APPENDIX. STEP BOUND FOR DIRECTIONAL SEQUENTIAL LATERAL SOLIDIFICATION

Conventions and premises

A laser pulse melts a straight stripe of a fine-grained polycrystalline silicon film through its full thickness. The stripe solidifies, the image is displaced by a step s > 0 relative to the film, and the next pulse follows. The coordinate x is fixed in the film and points in the direction of the displacement. Pulse n, with n = 0, 1, 2, ..., melts the interval aₙ < x < bₙ, where

aₙ = ns,  bₙ = ns + w,

and w is the width of the melted stripe. The following premises hold throughout.

(P1) The stripe is long and uniform along its edges, so that x is the one coordinate that matters.

(P2) The crystalline solid at each edge seeds the liquid. A seeded grain keeps its orientation as it grows, and its neighbours do not overgrow it.

(P3) The two solidification fronts start together at time t = 0, the end of the pulse, and move into the liquid with the same speed u(t) > 0. The speed law is the same for every pulse.

(P4) No solid nucleates inside the liquid before a time τ. Liquid that is left at τ turns at once into fine-grained solid.

(P5) Solidification is complete before the next pulse arrives.

The lateral growth length G is the distance that one front can cover before nucleation:

G = ∫₀^τ u(t) dt.

Grains that grow from the edge aₙ towards larger x are called forward grains. Those that grow from bₙ towards smaller x are called backward grains. The plane where the two kinds meet is the collision boundary, at x = cₙ. Forward grains count as continued by the next pulse if the new melt edge lies strictly inside them, so that the boundary at their tip is melted. A boundary that coincides with the melt edge counts as not melted.

PROBLEM 1. Closure of one stripe

Find the position of the collision boundary of pulse n, and the condition on w under which the stripe closes by lateral growth alone.

Solution. By the time t each front has covered the distance

ℓ(t) = ∫₀^t u(t′) dt′.

The forward front stands at aₙ + ℓ(t) and the backward front at bₙ − ℓ(t). They meet when these positions agree, which gives

2ℓ = bₙ − aₙ = w,  so ℓ = w/2.

The collision boundary therefore lies in the middle of the stripe:

cₙ = aₙ + w/2 = ns + w/2.

This position does not depend on the form of u(t), because both fronts follow the same law.

Let t_c be the time of the meeting, so that ℓ(t_c) = w/2. Lateral growth closes the stripe if t_c ≤ τ. Since u > 0, the function ℓ(t) increases with t, and t_c ≤ τ is equivalent to ℓ(t_c) ≤ ℓ(τ). With ℓ(τ) = G the condition becomes

w/2 ≤ G.

Each front has to fill half the stripe, so the widest stripe that closes has the width 2G.

PROBLEM 2. Closure time for a front that slows down

Let the front speed be u(t) = u₀ exp(−t/θ), with constants u₀ and θ. Find the closure time t_c of a stripe of width w, and the nucleation time τ that belongs to a given G.

Solution. Integration of the speed gives

ℓ(t) = u₀θ [1 − exp(−t/θ)].

This distance stays below u₀θ at every finite time. The fronts can thus meet only if w/2 < u₀θ. Setting ℓ(t_c) = w/2 and solving for the exponential gives

exp(−t_c/θ) = 1 − w/(2u₀θ),

t_c = −θ ln[1 − w/(2u₀θ)].

The nucleation time follows in the same way from ℓ(τ) = G, for G < u₀θ:

τ = −θ ln[1 − G/(u₀θ)].

For w/2 < G the argument of the logarithm in t_c is larger than that in τ, and t_c < τ follows. This agrees with the closure condition of Problem 1.

PROBLEM 3. The second pulse

A stripe with w/2 ≤ G has closed after pulse 0. For which steps s does pulse 1 continue the forward grains of pulse 0?

Solution. After pulse 0 the forward grains occupy the interval from a₀ = 0 to c₀ = w/2. The backward grains occupy the interval from w/2 to w. Pulse 1 melts the interval from s to s + w.

The solid directly to the left of x = s seeds the new forward growth. It belongs to the interior of the old forward grains if 0 < s < w/2. The collision boundary at w/2 then lies to the right of the new melt edge. It also lies to the left of the other edge, because w/2 < s + w. Pulse 1 therefore melts this boundary.

The backward grains of pulse 0 end at x = w. Since s < w/2 < w < s + w, they are melted completely. The material in front of the new edge is liquid without exception up to s + w, and the old forward grains grow into it as far as

c₁ = s + w/2.

If s > w/2, the new melt edge lies beyond the collision boundary. The boundary stays solid and the old forward grains end there for good, because all later stripes start at still larger x. If s = w/2, the boundary coincides with the melt edge and counts as not melted by the convention above. The condition for continued extension is therefore

0 < s < w/2.

The limit is half the stripe width because the forward grains own half the stripe. An overlap of successive stripes, s < w, is not sufficient.

PROBLEM 4. Grain length after many pulses

With 0 < s < w/2 ≤ G, find the length of the forward grains after N pulses, and the average rate at which they lengthen at the pulse rate f.

Solution. Suppose that after pulse n the same forward grains extend from a₀ to cₙ. The next melt edge lies at aₙ₊₁ = (n + 1)s, and

cₙ − aₙ₊₁ = w/2 − s > 0.

The edge is inside these grains, and the argument of Problem 3 applies again, shifted by ns. After pulse n + 1 the grains extend from a₀ to cₙ₊₁. The supposition is true for n = 0 by Problem 1, so by induction it is true for every n.

The last of N pulses has the index N − 1. The length, counted from the first melt edge a₀ = 0, is

L(N) = c_{N−1} − a₀ = w/2 + (N − 1)s.

The first pulse contributes w/2 and each later pulse contributes s. A later pulse does regrow the length w/2, but the part w/2 − s of it replaces material of the same grains that was melted again.

N pulses take the time N/f when one period is assigned to each. The average rate of lengthening is

f L(N)/N = f s + f (w/2 − s)/N,

which tends to f s as N grows. The grain tips keep pace with the moving image.

PROBLEM 5. Steps between w/2 and w

Let w/2 < s < w, with w/2 ≤ G. Find the spacing of the collision boundaries that remain in the film. How many of them cross a transistor channel of length Λ whose current flows along x?

Solution. The boundary cₙ = ns + w/2 lies to the left of the next melt edge (n + 1)s, because w/2 < s. Neither pulse n + 1 nor any later pulse melts it. Every collision boundary therefore remains, and neighbouring ones are separated by

cₙ₊₁ − cₙ = s.

The grains between two such boundaries are continuous. The melt edge aₙ₊₁ satisfies cₙ < aₙ₊₁ < bₙ, because w/2 < s < w. It lies inside the backward grains of pulse n, and these seed the growth up to cₙ₊₁. The resulting grain length is s, whatever the number of pulses.

For the channel, let the first boundary lie at the distance ys from its left end, with 0 < y < 1. Boundary number k, with k = 0, 1, 2, ..., lies at (y + k)s. It is inside the channel if k < r − y, where r = Λ/s. Apart from isolated values of y at which a boundary coincides with the channel end, the number of boundaries is

M(y) = floor(r − y) + 1.

Write r = m + φ with an integer m and 0 ≤ φ < 1. Then M = m + 1 for y < φ and M = m for y > φ. If all positions y are equally likely, the mean number is

(m + 1)φ + m(1 − φ) = m + φ = Λ/s.

By contrast, a channel that lies wholly within the extended grains of Problem 4 contains no collision boundary.

PROBLEM 6. The scan speed

The pulse rate is f. Find the bound on the scan speed v for continued extension. Does a stripe wider than 2G allow a higher speed?

Solution. The image advances by s in each pulse period 1/f, so that

v = f s.

For a stripe that closes by lateral growth, Problems 1 and 3 give s < w/2 ≤ G. Multiplication by f yields

v < f w/2 ≤ f G.

At a fixed width w the bound is f w/2. The larger value f G is approached if the stripe has the width w = 2G. For this width every step 0 < s < G is allowed, so every speed below f G can be reached by the choice s = v/f.

Now let w > 2G. By premise P4 the forward grains stop at aₙ + G, the backward grains stop at bₙ − G, and fine-grained solid fills the space between. The next melt edge lies inside the forward grains if

aₙ + s < aₙ + G,  so s < G.

The next stripe then melts the fine-grained region as well, since that region ends before bₙ and bₙ < bₙ₊₁. The forward grains can be continued, but the step is limited by G and no longer by the width. Both cases are contained in

s < min(w/2, G),  v < f min(w/2, G) ≤ f G.

A stripe wider than 2G therefore does not raise the speed limit. A scan over a distance D at constant speed takes the time D/v, which is longer than D/(f G).

PROBLEM 7. Errors of the melt edges

Each melt edge may deviate from its nominal position by at most e in either direction. Find steps and widths for which every stripe closes by lateral growth and the same grains are continued for all such deviations.

Solution. Write the actual edges as

aₙ = ns + pₙ,  bₙ = ns + w + qₙ,  |pₙ| ≤ e,  |qₙ| ≤ e.

The collision boundary is still in the middle of the actual stripe, cₙ = (aₙ + bₙ)/2. Its distance from the next melt edge is

cₙ − aₙ₊₁ = w/2 − s + (pₙ + qₙ)/2 − pₙ₊₁.

The smallest value occurs for pₙ = qₙ = −e and pₙ₊₁ = +e. It equals w/2 − s − 2e. This value has to be positive, which requires

s < w/2 − 2e.

The largest actual width is w + 2e. Closure of this stripe requires w + 2e ≤ 2G, or

w/2 ≤ G − e.

The melt edges also have to advance from pulse to pulse. The smallest advance of either edge is s − 2e, so s > 2e is sufficient. The new left edge then lies between aₙ and cₙ, inside the forward grains. The new right edge lies beyond bₙ, and the collision boundary is melted.

The conditions combine to

2e < s < w/2 − 2e ≤ G − 3e.

At the greatest permitted width, w = 2(G − e), this interval contains steps if e < G/5. The speed bound becomes

v < f (G − 3e).

Two of the three error lengths come from the relative position of boundary and melt edge. The third comes from the reserve in width that closure requires.

PROBLEM 8. A long-pulse process

A long-pulse process has the lateral growth length G = 4 µm. For a model of the scan, take an assumed pulse rate f = 300 Hz, an assumed pulse duration t_p = 200 ns and an assumed edge error e = 0.1 µm. Let the front follow the law of Problem 2 with the assumed values u₀ = 10 m/s and θ = 1000 ns. The melted stripe is w = 7 µm wide.

(a) Find the bounds on step and scan speed, first without edge errors.
(b) Check the step s = 3 µm, including the edge errors.
(c) Check the time sequence of pulse, growth and next pulse.
(d) Find the number of pulses after which the nominal grain length reaches 50 µm, and the time for a scan over 300 mm.
(e) Compare with the step s = 4.5 µm for a channel of length Λ = 10 µm.

Solution. (a) Half the stripe width is w/2 = 3.50 µm. This is less than G, so the stripe closes by lateral growth. Continued extension at this width requires

s < w/2 = 3.50 µm,

v < f w/2 = 1.05 mm/s.

If the width may be chosen freely, the widest stripe that closes measures 2G = 8 µm. The bounds for the process are then

s < G = 4 µm,

v < f G = 1.20 mm/s.

The step bound follows from the given growth length. The speed bound also contains the assumed pulse rate and is proportional to it.

The combination of both cases in Problem 6, s < min(w/2, G), is plotted against the stripe width w for the fixed growth length G = 4 µm. The bound on the step rises as w/2 up to w = 2G = 8 µm and stays at G for wider stripes.

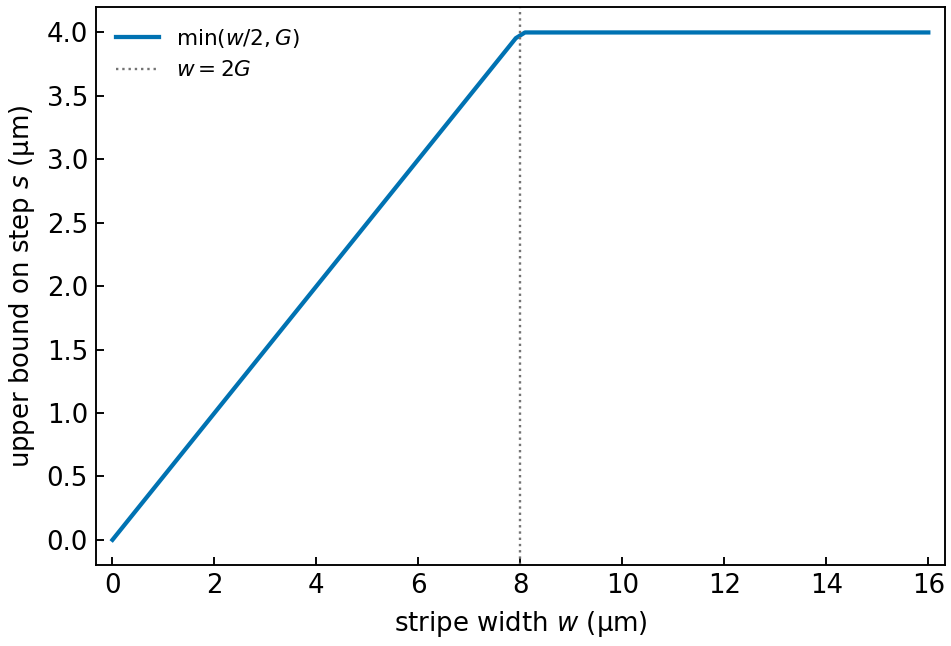

(b) The step of 3 µm is below w/2, and the scan speed is

v = f s = 0.900 mm/s.

With edge errors, Problem 7 requires the step to lie between 2e = 0.200 µm and w/2 − 2e = 3.30 µm. The chosen step satisfies both conditions. Closure requires w/2 ≤ G − e = 3.90 µm, which is satisfied too. The smallest distance between the collision boundary and the next melt edge is w/2 − s − 2e = 0.300 µm. If the width is free, the bound with edge errors is

v < f (G − 3e) = 1.11 mm/s.

(c) The closure time and the nucleation time of the model are

t_c = −θ ln[1 − w/(2u₀θ)] = 431 ns,

τ = −θ ln[1 − G/(u₀θ)] = 511 ns.

The fronts meet before nucleation. Pulse and growth together take t_p + t_c = 631 ns, while the pulse period is 1/f = 3.33 ms. The period is longer, and premise P5 is fulfilled. During the pulse a steadily moving image shifts by v t_p = 0.180 nm relative to the film. This shift is smaller than the edge error e, in which it is to be included.

(d) The condition w/2 + (N − 1)s ≥ 50 µm gives N = 17 as the smallest whole number. The nominal length is then

L(N) = 51.5 µm.

The scan over 300 mm takes D/v = 333 s. At the bound f G the time would be D/(f G) = 250 s, which a scan with continued extension has to exceed.

(e) The step of 4.5 µm lies between w/2 and w. By Problem 5 each collision boundary remains, and the grain length is 4.5 µm after any number of pulses. The channel is crossed by 2 or 3 boundaries, with a mean of Λ/s = 2.22. The scan speed f s = 1.35 mm/s exceeds f G, and the price is the loss of continued extension. With the step of 3 µm, the same channel contains no collision boundary if it lies within the extended grains.

The result for the process is therefore s < w/2 ≤ G = 4 µm, and at the assumed pulse rate the scan speed for continued growth of the same grains stays below 1.20 mm/s.